# Edge channels as a parallel-flow heat exchanger

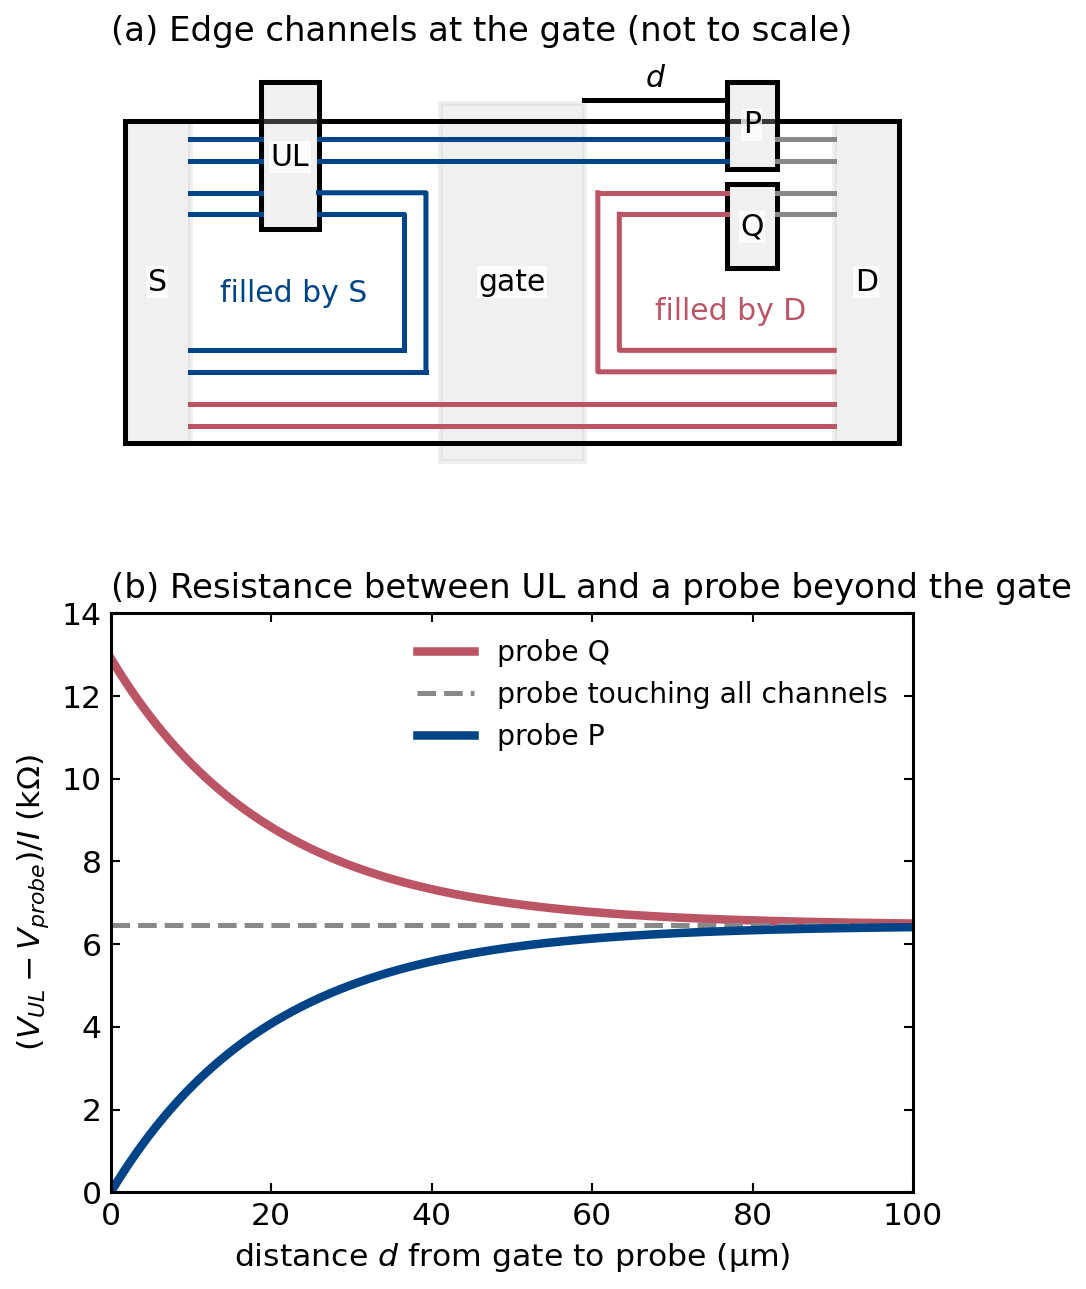

In a parallel-flow heat exchanger, a hot and a cold stream run side by side in the same direction, and their temperature difference decays exponentially. The upper edge to the right of the gate in panel (a) does the same with electrochemical potential. Two blue channels arrive filled by S, two red ones filled by D, and electrons scatter between them on the way to the probes.

**What carries over.** Exchange conserves the total, so the weighted mean stays fixed while the difference $\Delta$ between the groups shrinks as $e^{-d/\ell}$. The mixing length $\ell$ is written on neither axis, but the shape contains it. In panel (b), $\Delta$ divided by the current $I$ is the vertical gap between the red and blue curves, about 12.9 kΩ at the gate. Find the distance at which the gap has shrunk to $12.9/e \approx 4.7$ kΩ: that is $\ell$. Go the same distance again and the gap should be about 1.7 kΩ, which confirms a single exponential.

**What changes.** In the exchanger, a faster stream of the same fluid and cross-section carries more heat and pulls the final temperature towards its own. In an edge channel, velocity cancels against the density of states, so each channel counts equally, fast or slow. Two against two puts the mean exactly halfway, hence the mirror symmetry about the dashed line.

That line also shows which contact is blind to $\ell$. A probe touching all four channels reads the mean, and the mean is the same before and after mixing. Only selective probes reveal the exchange.

The curves come from a model with a uniform exchange rate and no mixing at the gate corner. Mixing there would shrink the starting gap but leave its decay length alone, so in an experiment the ratio of gaps at two distances is the safer route to $\ell$. For probe P to come within 1% of the dashed line, multiply your $\ell$ by $\ln 100 \approx 4.6$.